**Premises and conventions.** The solid has $N$ distinguishable atoms in $d$ dimensions, with Cartesian coordinates $x_i$ ($i=1,\dots,dN$), collected in $R$, and masses $m_i$. Exchange is left out. The potential $V(R)$ does not depend on the masses. It is smooth, its derivatives grow at most polynomially, and $V\ge a|R|^2-b$ with $a>0$, so the crystal as a whole is also held in place. Temperature and cell are fixed, and $\beta=1/k_BT$. All masses are multiplied by a common factor $s$, and $g=s^{-1/2}$. Then

$$H_g=g^2T_1+V,\qquad T_1=\sum_i\frac{p_i^2}{2m_i},\qquad K=g^2T_1 .$$

The physical solid has $g=1$, and infinite mass is $g=0$. The goal is $D(1)$, where $D(g)=F_{\rm q}(g)-F_{\rm cl}(g)$.

**Beside "differentiate the free energy": $T_1$ and $V$ do not commute. Why does this do no harm?**
The levels $E_n(g)$ are discrete. By the Hellmann–Feynman theorem, $dE_n/dg=2g\langle n|T_1|n\rangle$. Weighting with $e^{-\beta E_n}/Z$ gives

$$\frac{dF_{\rm q}}{dg}=2g\langle T_1\rangle=\frac{2\langle K\rangle_g}{g}.$$

The sum may be differentiated term by term on any interval $[g_0,1]$ with $g_0>0$. There $\langle n|T_1|n\rangle\le(E_n+b)/g^2$ and $E_n(g)\ge E_n(g_0)$, so the Boltzmann factors make the series of derivatives converge uniformly. Since $dg/g=-\tfrac12\,ds/s$, the same statement reads $dF_{\rm q}/d\ln s=-\langle K\rangle$.

**Beside "subtract the classical value": which classical free energy?**
It is the one with the momentum integral included and phase space measured in units of $2\pi\hbar$ per coordinate:

$$Z_{\rm cl}(g)=C\,g^{-dN}\int dR\,e^{-\beta V},\qquad C=\prod_i\Big(\frac{m_i}{2\pi\hbar^2\beta}\Big)^{1/2}.$$

The configuration integral does not contain $g$. Hence $dF_{\rm cl}/dg=dN\,k_BT/g$, and

$$\frac{dD}{dg}=\frac{2}{g}\Big(\langle K\rangle_g-\frac{dN}{2}k_BT\Big).$$

**Beside "the difference vanishes at infinite mass": a proof.**
The Feynman–Kac formula writes the quantum partition function as an average over closed paths $R+g\eta(\tau)$, $0\le\tau\le\beta$:

$$\frac{Z_{\rm q}(g)}{Z_{\rm cl}(g)}=\rho(g)=\frac{\int dR\;\mathrm E\big[e^{-\int_0^\beta V(R+g\eta(\tau))\,d\tau}\big]}{\int dR\,e^{-\beta V(R)}} .$$

Here $\eta$ is Gaussian with zero mean, $\eta(0)=\eta(\beta)=0$, and

$$\mathrm E[\eta_i(\tau)\eta_j(\tau')]=\delta_{ij}\frac{\hbar^2}{m_i}\Big(\min(\tau,\tau')-\frac{\tau\tau'}{\beta}\Big).$$

Each $g$-derivative of the exponential is the exponential times a factor bounded by a polynomial in $|R|$ and $\max_\tau|\eta|$. Jensen's inequality for the time average gives

$$e^{-\int_0^\beta V(R+g\eta)\,d\tau}\le\frac1\beta\int_0^\beta e^{-\beta V(R+g\eta(\tau))}\,d\tau .$$

Shift $R$ by $-g\eta(\tau)$ under the integral. The lower bound on $V$ and the finite moments of $\max|\eta|$ then bound every derivative uniformly for $0\le g\le1$. So $\rho$ is smooth down to $g=0$. It is even in $g$, because $\eta$ and $-\eta$ are equally likely. Since $\rho(0)=1$, $D(g)=-k_BT\ln\rho(g)$ starts from zero.

Integrating $dD/dg$ from $0$ to $1$ gives the result:

$$\boxed{F_{\rm q}-F_{\rm cl}=\int_0^1\frac{2}{g}\Big(\langle K\rangle_g-\frac{dN}{2}k_BT\Big)dg=\int_1^\infty\Big(\langle K\rangle_s-\frac{dN}{2}k_BT\Big)\frac{ds}{s}}$$

For equal masses, $m'=sm$ turns the last form into an integral over $dm'/m'$ from $m$ to $\infty$. Because $D$ is smooth and even, the integrand in $g$ vanishes linearly at $g=0$; the factor $1/g$ causes no divergence.

**Beside "the leading quantum correction": where the 24 comes from.**
Expand the exponential to second order in $g$. The first-order term averages to zero. The two second-order terms need

$$\int_0^\beta\mathrm E[\eta_i^2]\,d\tau=\frac{\hbar^2\beta^2}{6m_i},\qquad \int_0^\beta\!\!\int_0^\beta\mathrm E[\eta_i(\tau)\eta_i(\tau')]\,d\tau\,d\tau'=\frac{\hbar^2\beta^3}{12m_i}.$$

With $\langle\cdot\rangle_{\rm cl}$ the average over $e^{-\beta V}$,

$$\rho=1+g^2\sum_i\frac{\hbar^2}{m_i}\Big[-\frac{\beta^2}{12}\langle\partial_i^2V\rangle_{\rm cl}+\frac{\beta^3}{24}\langle(\partial_iV)^2\rangle_{\rm cl}\Big]+O(g^4).$$

Integration by parts gives $\beta\langle(\partial_iV)^2\rangle_{\rm cl}=\langle\partial_i^2V\rangle_{\rm cl}$. The bracket is therefore $-\beta^2\langle\partial_i^2V\rangle_{\rm cl}/24$, and

$$D(g)=g^2\,\frac{\beta\hbar^2}{24}\sum_i\frac{\langle\partial_i^2V\rangle_{\rm cl}}{m_i}+O(g^4).$$

At $g=1$ and equal masses the leading term is $\beta\hbar^2\langle\nabla^2V\rangle_{\rm cl}/(24m)$. The expansion is one for heavy masses at fixed temperature. The next comment shows when it is also one for high temperature.

**Beside "constant in $m^{-1/2}$": constant where?**
Let $V$ be quadratic, with normal frequencies $\omega_k$ at $g=1$. The mass-weighted force-constant matrix scales as $g^2$, so the frequencies are $g\omega_k$. An oscillator has half its mean energy in kinetic form:

$$\langle K\rangle_g=\sum_k\frac{\hbar g\omega_k}{4}\coth\frac{\beta\hbar g\omega_k}{2}.$$

With $x_k=\beta\hbar\omega_k$, the integrand of the $g$-integral is

$$I(g)=\sum_k\Big[\frac{\hbar\omega_k}{2}\coth\frac{x_kg}{2}-\frac{k_BT}{g}\Big].$$

At fixed $g>0$ and $T\to0$ it tends to the constant $\sum_k\hbar\omega_k/2$. At fixed $T>0$ it still falls to zero at $g=0$, so the plateau does not reach the end of the interval. The integral accounts for both regions:

$$D(1)=k_BT\sum_k\ln\frac{\sinh(x_k/2)}{x_k/2}=\sum_k\Big[\frac{\hbar\omega_k}{2}-k_BT\ln x_k+k_BT\ln(1-e^{-x_k})\Big].$$

As $T\to0$ the last two terms vanish and the zero-point energy remains. For small $x_k$ the first form gives $\sum_k\beta\hbar^2\omega_k^2/24$, in agreement with the preceding comment. Here mass and temperature enter $D/k_BT$ through $gx_k$ alone, so heavy mass and high temperature are the same limit.

**Beside "take $\langle K\rangle$ from the simulation": what does a finite number of slices do?**
Let the path have $P$ slices, with $x_{i,P+1}=x_{i,1}$, and let the primitive action replace $\int_0^\beta V\,d\tau$ by $(\beta/P)\sum_kV(R_k)$. Differentiating its partition function with respect to $\ln s$ gives the estimator

$$\langle K\rangle_P=\frac{dNP}{2\beta}-\Big\langle\sum_{k=1}^{P}\sum_i\frac{m_isP}{2\hbar^2\beta^2}(x_{i,k+1}-x_{i,k})^2\Big\rangle .$$

The heavy-mass proof holds with the sum in place of the time integral. Mass integration at fixed $P$ therefore yields the free energy of the $P$-slice system minus $F_{\rm cl}$; the slice error is that of the $P$-slice free energy itself.

**Beside "compare two polytypes": a worked case.**
Take a model nitride semiconductor in hexagonal and cubic stacking at 300 K. Both stackings are harmonic and have equal static energies, by assumption. Each formula unit has six modes, three at a lower and three at an upper energy $\hbar\omega$. The assumed values are 30 and 80 meV for hexagonal stacking, and 30.5 and 79 meV for cubic stacking. All differences below are hexagonal minus cubic, per formula unit.

The term $k_BT/g$ cancels between the stackings, which leaves $\Delta I=2\,\Delta\langle K\rangle_g/g$. Three-point Gauss–Legendre integration on $0\le g\le1$ uses $g=\tfrac12\mp\tfrac12\sqrt{3/5}$ with weight $5/18$ each, and $g=\tfrac12$ with weight $8/18$. The harmonic formula supplies the kinetic energies:

| $g$ | mass factor $s$ | $\langle K\rangle$ hexagonal (meV) | $\langle K\rangle$ cubic (meV) | $\Delta I$ (meV) |
|---|---|---|---|---|
| 0.1127 | 78.73 | 78.0035 | 77.9957 | 0.1396 |
| 0.5000 | 4.000 | 86.0821 | 85.9400 | 0.5683 |
| 0.8873 | 1.270 | 102.6874 | 102.3116 | 0.8471 |

The weighted sum is $\Delta D=$ 0.5267 meV. The closed formula gives 0.5267 meV. The leading heavy-mass term alone would give 0.6225 meV, and the zero-point energies alone 0.7500 meV; both exceed the full value.

The classical difference is $\Delta F_{\rm cl}=k_BT\sum_k\ln(\omega_k^{\rm hex}/\omega_k^{\rm cub})=$ -0.3064 meV, which favours hexagonal stacking. Adding the closed-formula $\Delta D$ gives $\Delta F_{\rm q}=$ 0.2203 meV. In this model the quantum contribution reverses the order of the two stackings.

Temperature is varied in the plot of $\Delta F_{\rm q}$ and $\Delta F_{\rm cl}$, with $g=1$ and the mode energies of both stackings held at their assumed values; the gap between the curves is $\Delta D$. The classical difference favours hexagonal stacking throughout. The quantum difference favours cubic stacking at 300 K but changes sign at a higher temperature, beyond which both treatments give the same order.

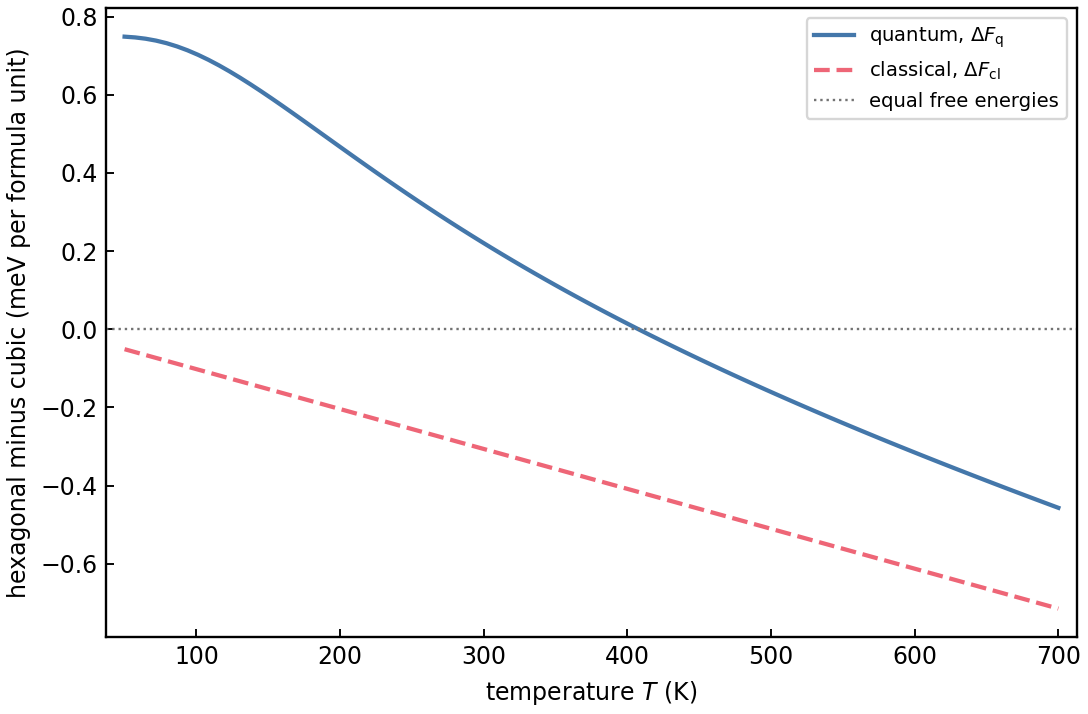

